GENERATION-RECOMBINATION NOISE OF A ONE-VARIABLE PROCESS
A self-study guide with stops for prediction

A photoconductor under constant voltage and constant light carries a fluctuating current, because the number of free carriers in it changes by random steps of one. This guide derives the spectrum of that current from the two rates that govern the steps. At each line marked STOP, cover the text below it and write down your own answer before reading on.

1. Premises and conventions

Let N(t) be the number of free holes in the crystal at time t. The derivation rests on these premises.

(P1) N changes by single steps. In a short time dt it rises by one with probability g(N) dt and falls by one with probability r(N) dt. The rates depend on the present value of N and on nothing earlier, so the process has no memory.

(P2) The rates balance at one value N₀, where g(N₀) = r(N₀) = g₀. A prime denotes the derivative with respect to N taken at N₀, and r′ − g′ is positive.

(P3) The process is stationary, and N stays in a range around N₀ in which both rates may be replaced by their tangents. With ΔN = N − N₀,

g(N) = g₀ + g′ ΔN,
r(N) = g₀ + r′ ΔN.

Angle brackets denote averages over an ensemble of equally prepared crystals. The elementary charge e is positive. Frequencies are f in hertz and ω = 2πf. Spectral densities are one-sided: the integral of S(f) over f from 0 to ∞ equals the variance of the fluctuating quantity.

2. One equation for all averages

Take any function q(N) and ask how its average changes. Starting from a definite value N, the function changes in the time dt by q(N+1) − q(N) with probability g(N) dt, and by q(N−1) − q(N) with probability r(N) dt. Two or more steps within dt have a probability of order dt², which drops out after division by dt as dt goes to zero. Averaging over N as well gives

d⟨q⟩/dt = ⟨ g(N) [q(N+1) − q(N)] + r(N) [q(N−1) − q(N)] ⟩.   (1)

The next two sections use this equation with two choices of q.

3. The relaxation time

STOP. Choose q = ΔN in equation (1). Suppose the crystal starts with a few holes too many. Which combination of the slopes g′ and r′ decides how quickly the excess disappears on average?

For q = ΔN the two brackets in equation (1) are +1 and −1. Hence

d⟨ΔN⟩/dt = ⟨g(N) − r(N)⟩.

Insert the tangents of P3. The two constants g₀ cancel, and

d⟨ΔN⟩/dt = −(r′ − g′) ⟨ΔN⟩.

This is exponential decay with the time constant

τ = 1/(r′ − g′).   (2)

The sign is fixed by the physics of the restoring action. An excess of holes decays faster if recombination grows with N, which is a positive r′, and also if generation falls with N, which is a negative g′. Both contributions make r′ − g′ larger and τ shorter. The condition r′ − g′ > 0 in P2 is what makes N₀ a stable value.

In the stationary state ⟨ΔN⟩ does not change in time, so equation (2) requires ⟨ΔN⟩ = 0. The mean number of holes is N₀.

4. The variance

STOP. The decay just found pulls N back to N₀, yet the variance does not go to zero. Which term in equation (1) keeps it alive when you choose q = ΔN²?

For an upward step the change of the square is

(ΔN + 1)² − ΔN² = 2ΔN + 1,

and for a downward step it is

(ΔN − 1)² − ΔN² = −2ΔN + 1.

Equation (1) becomes

d⟨ΔN²⟩/dt = ⟨ 2ΔN (g − r) + g + r ⟩.   (3)

The first term is the restoring action. The second term, g + r, is positive and comes from the two "+1" contributions: each step, up or down, adds one unit to the square on top of the drift. It is the source of the fluctuations.

Now insert the tangents. The difference of the rates is g − r = −ΔN/τ, and their sum is g + r = 2g₀ + (g′ + r′)ΔN. Therefore

d⟨ΔN²⟩/dt = −2⟨ΔN²⟩/τ + 2g₀ + (g′ + r′)⟨ΔN⟩.

In the stationary state the left side vanishes and ⟨ΔN⟩ = 0. What remains is 2⟨ΔN²⟩/τ = 2g₀, or

⟨ΔN²⟩ = g₀ τ.   (4)

The factor 2 on the left comes from squaring the deviation. The factor 2 on the right comes from counting generation and recombination, which occur at equal rates g₀ at the balance point. They cancel.

5. The memory of a fluctuation

The variance tells how large the fluctuations are. The spectrum also needs to know how long they last. This information sits in the autocorrelation function C(t) = ⟨ΔN(0) ΔN(t)⟩.

STOP. You know how an average excess decays. How can that knowledge be turned into C(t) without any new equation?

Select from the ensemble those crystals that have the particular value N(0) = n. By P1 their future depends on n alone, so their average obeys the same decay law as in section 3, with the starting value n − N₀. For t ≥ 0,

⟨ΔN(t)⟩ given n = (n − N₀) exp(−t/τ).

Multiply by n − N₀, which is ΔN(0) for this group, and average over all n with the stationary distribution. The average of (n − N₀)² is the variance (4), so

C(t) = g₀ τ exp(−t/τ) for t ≥ 0.

In a stationary process the average depends on the time difference alone. Shifting the origin of time by t shows that C(−t) = C(t). For both signs of t,

C(t) = g₀ τ exp(−|t|/τ).   (5)

6. The spectrum of the carrier number

The Wiener–Khinchin theorem holds for a stationary process whose autocorrelation function is integrable, which the exponential (5) is. In the one-sided convention it reads

S_N(f) = 2 ∫ C(t) exp(−iωt) dt, with t from −∞ to ∞.

Because C is even, the sine part of the exponential integrates to zero and the two halves of the time axis contribute equally:

S_N(f) = 4 ∫ C(t) cos(ωt) dt, with t from 0 to ∞.

The integral that is needed is

J = ∫ exp(−t/τ) cos(ωt) dt, with t from 0 to ∞.

Write the cosine as the real part of exp(iωt). The integrand is then the real part of exp[−(1/τ − iω)t], and its integral is the real part of 1/(1/τ − iω) = τ/(1 − iωτ). Multiplying numerator and denominator by 1 + iωτ gives

J = τ/(1 + ω²τ²).

With the prefactor 4g₀τ the spectrum is

S_N(f) = 4 g₀ τ² / (1 + ω²τ²).   (6)

This shape is a Lorentzian. It is flat for ωτ ≪ 1, has half its low-frequency value at ωτ = 1, and falls as 1/ω² for ωτ ≫ 1.

STOP. Before trusting the factor 4, find a test that uses the definition of the one-sided density. What must the area under S_N(f) be?

The area over f from 0 to ∞ must be the variance g₀τ. Substitute x = ωτ = 2πfτ, so that df = dx/(2πτ). The area is

(4g₀τ²) × 1/(2πτ) × ∫ dx/(1 + x²) = (2g₀τ/π) × (π/2) = g₀τ,

with x running from 0 to ∞. The factor is confirmed.

7. From carrier number to current

Three further premises connect N with the current in the outer circuit.

(P4) The crystal lies between two parallel contacts at distance L, with a constant voltage V across them and a uniform field V/L.

(P5) Every free hole counts with the same constant drift velocity v. Fluctuations of the velocity are left out of the model.

(P6) A hole that leaves at one contact is replaced at once by a hole entering at the other. The contacts therefore leave N unchanged, and N changes through g and r alone.

A hole that drifts by v dt in the field V/L takes up the energy e(V/L)v dt. The voltage source supplies this energy by driving a current i during dt, which costs it V i dt. Equating the two gives i = ev/L per hole. With the transit time T_t = L/v the total current is

i(t) = e N(t)/T_t.

Its mean is I = eN₀/T_t, and its fluctuation is (e/T_t)ΔN = (I/N₀)ΔN. A constant factor in a fluctuating quantity enters its spectral density squared, so

S_I(f) = (I/N₀)² S_N(f) = (I/N₀)² × 4g₀τ²/(1 + ω²τ²).   (7)

8. The form with the gain

Define the photoconductive gain as the ratio of relaxation time to transit time,

G = τ/T_t.

In equation (7) replace one of the two factors I/N₀ by e/T_t and keep the other:

S_I = 4 (e/T_t) (I/N₀) g₀τ²/(1 + ω²τ²).

One factor τ combines with 1/T_t to G. The remaining factor g₀τ/N₀ is, by equation (4), the variance divided by the mean. Call it F. Then

S_I(f) = 4 e G I F/(1 + ω²τ²), with F = g₀τ/N₀ = ⟨ΔN²⟩/N₀.   (8)

Equation (8) holds for any pair of rates that meets P1 to P6.

STOP. A linear photoconductor has a generation rate that does not depend on N, and each hole recombines independently of the others. What is F?

Independent recombination means r(N) = N/τ₁ with a constant lifetime τ₁. The slopes are r′ = 1/τ₁ and g′ = 0, so equation (2) gives τ = τ₁. Balance requires g₀ = N₀/τ, hence g₀τ = N₀ and F = 1. For the linear photoconductor

S_I(f) = 4 e G I/(1 + ω²τ²).   (9)

STOP. Now let generation stay constant but let the recombination rate be κN², with a constant κ. Does the variance remain equal to the mean?

The slope is r′ = 2κN₀, so τ = 1/(2κN₀). Balance gives g₀ = κN₀². The product is g₀τ = N₀/2, and F = 1/2. The steeper recombination law pulls the number back more strongly and halves the variance at a given mean.

9. A second route to the linear result

Equation (9) can be reached without the autocorrelation of N, by adding up the current pulses of single holes. This tests the factor 4 independently.

Carson's theorem applies to a current made of independent pulses that start at random moments with a constant mean rate g₀, as a Poisson process. For ω > 0 the one-sided density is

S_I = 2 g₀ ⟨|Q(ω)|²⟩,

where Q(ω) is the Fourier integral of one pulse and the average runs over the pulse shapes.

In the linear photoconductor each pulse has the height e/T_t and lasts for the life u of the hole. By P6 the pulse continues through the replacing hole when a hole reaches the contact, so that recombination alone ends it. Integrating a constant height from 0 to u gives

|Q|² = (e/T_t)² × 2[1 − cos(ωu)]/ω².

STOP. If every hole lived for precisely the time τ, what would the low-frequency noise be? Will a spread of lifetimes raise or lower it?

For ω → 0 the expression 2[1 − cos(ωu)]/ω² tends to u². With u = τ for all holes, the density would be 2g₀(eτ/T_t)² = 2g₀e²G². The mean current of the linear photoconductor is I = eN₀/T_t = eg₀τ/T_t = eGg₀, so this equals 2eGI.

The lives are not equal, however. A constant recombination probability dt/τ per hole gives the life u the probability density exp(−u/τ)/τ. The average of the cosine over this density is J/τ = 1/(1 + ω²τ²), with J from section 6. Hence

⟨2[1 − cos(ωu)]/ω²⟩ = (2/ω²) × ω²τ²/(1 + ω²τ²) = 2τ²/(1 + ω²τ²),

and

S_I = 2g₀ (e/T_t)² × 2τ²/(1 + ω²τ²) = 4g₀e²G²/(1 + ω²τ²) = 4eGI/(1 + ω²τ²).

This is equation (9). At low frequency the mean square life is 2τ² instead of τ², so the spread of lifetimes doubles the noise from 2eGI to 4eGI.

10. Rates for a gallium-doped germanium model

Consider a model of a Ge:Ga far-infrared photoconductor. It treats each gallium atom as an acceptor that is either neutral, with a bound hole, or ionised, with the hole released. A smaller number D of compensating donors is also present, all of them ionised. The crystal contains A acceptors and has the volume Ω.

STOP. Charge neutrality links the number of ionised acceptors to N and D. Use it to write g(N) and r(N).

The positive charges are the N free holes and the D donors. The negative charges are the ionised acceptors, whose number must be D + N. The number of neutral acceptors is A − D − N = M − N, with M = A − D.

Each neutral acceptor releases its hole with the probability γ per unit time. A free hole is captured by ionised acceptors, with a rate coefficient B for the density of holes. Hence

g(N) = γ(M − N),
r(N) = κN(D + N), with κ = B/Ω.

The light is taken as uniform over the crystal, and its absorption events as independent, so that P1 applies. The release rate is the sum of an optical part φ and a thermal part, for which the model takes an activated law:

γ = φ + ν exp[−E/(k_B T)].

Balance gives κN₀² + bN₀ − γM = 0 with b = κD + γ. The positive root, after multiplying numerator and denominator by b + √(b² + 4κγM), is

N₀ = 2γM/[b + √(b² + 4κγM)].   (10)

The slopes are r′ = κ(D + 2N₀) and g′ = −γ, so

τ = 1/[κ(D + 2N₀) + γ].   (11)

With g₀ = κN₀(D + N₀) the noise factor is

F = κ(D + N₀)/[κ(D + 2N₀) + γ].   (12)

The denominator exceeds the numerator by κN₀ + γ, so F is below 1. It tends to 1 if N₀ ≪ D and γ ≪ κD, because each hole then meets a nearly fixed number D of ionised acceptors. The linear photoconductor is this limit.

11. Numerical illustration at 4 K

The model crystal is a cube with an assumed edge of 1 mm, and contacts cover two opposite faces. The other assumed parameters are:

acceptor density: 2 × 10¹⁴ cm⁻³
donor density: 10¹² cm⁻³
capture coefficient B: 10⁻⁶ cm³/s
optical release rate φ: 5 s⁻¹
thermal prefactor ν: 10⁹ s⁻¹
activation energy E: 10 meV
hole mobility μ: 10⁵ cm²/(V s)
voltage V: 50 mV

STOP. The thermal release rate has a large prefactor. Estimate from the exponential whether light or heat supplies the holes.

The thermal release rate is 2.52 × 10⁻⁴ s⁻¹ per neutral acceptor, less than a thousandth of the optical rate. Light supplies the holes in this model.

The numbers of compensating donors and of available neutral acceptors are D = 1.00 × 10⁹ and M = 1.99 × 10¹¹. Equation (10) gives N₀ = 9.94 × 10⁵ free holes, and the generation rate is g₀ = 9.95 × 10¹¹ s⁻¹. Equation (11) gives τ = 998 ns.

The drift velocity is v = μV/L, so the transit time is T_t = L²/(μV) = 2000 ns. The gain is G = 0.499, and the mean current is I = eN₀/T_t = 7.96 × 10⁻⁸ A.

Two premises can be tested with these values. The first is the use of tangents, P3. Here g(N) is a straight line, and the slope of r(N) changes by 2κΔN. For an excursion of ten standard deviations, each √(g₀τ) = 997, this change is a fraction 1.99 × 10⁻⁵ of 1/τ.

The second is the prompt replacement of holes, P6. In a uniform conductor an excess charge density ρ obeys ∂ρ/∂t = −σρ/(ε_r ε₀), from charge conservation, Ohm's law and Gauss's law. It decays with the time constant ε_r ε₀/σ, where σ = eμN₀/Ω. The compiled static dielectric constant of germanium is 16.2 (Ioffe Institute, 300 K), and the model assumes the same value at 4 K. The time constant is then 90.1 ns. It is shorter than a tenth of both τ and T_t, so within the model the charge balance is restored quickly compared with recombination and transit.

STOP. With N₀ much smaller than D, how close to 1 do you expect F to be?

Equation (12) gives F = 0.9990. From equation (8) the low-frequency noise is

S_I(0) = 4eGIF = 2.54 × 10⁻²⁶ A²/Hz.

In a band of 1 Hz at low frequency this is an rms current of 1.60 × 10⁻¹³ A. The noise density falls to half at f = 1/(2πτ) = 159 kHz. At 100 kHz it is 1.83 × 10⁻²⁶ A²/Hz, which is the fraction 0.718 of the low-frequency value.

The noise density is nearly flat at low frequency, passes through half its plateau value where the two marked lines cross, and falls steeply beyond. The curve is S_I(f) from equation (8) for the model crystal at 4 K, with the voltage held at 50 mV and the optical release rate at 5 s⁻¹.

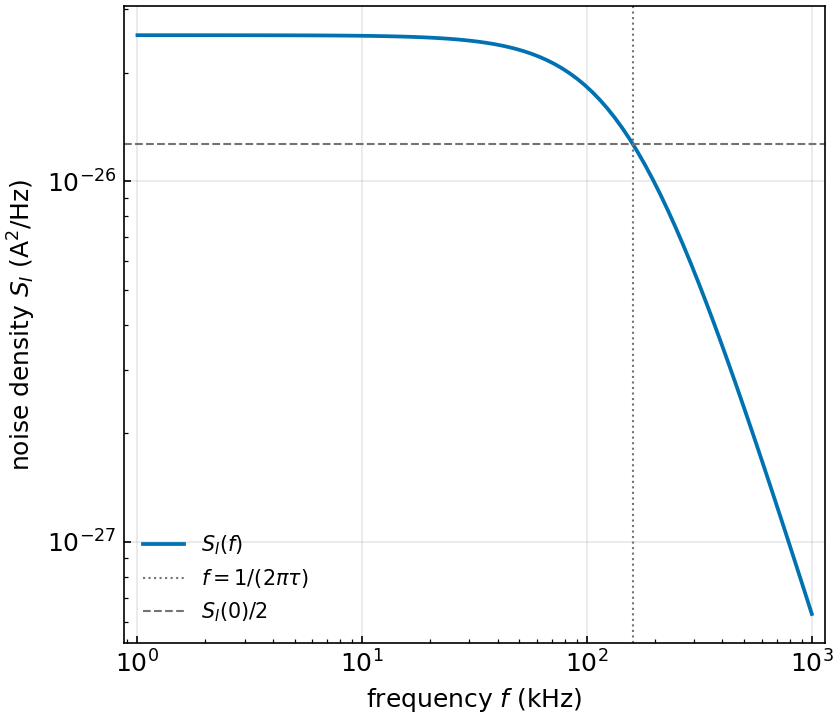

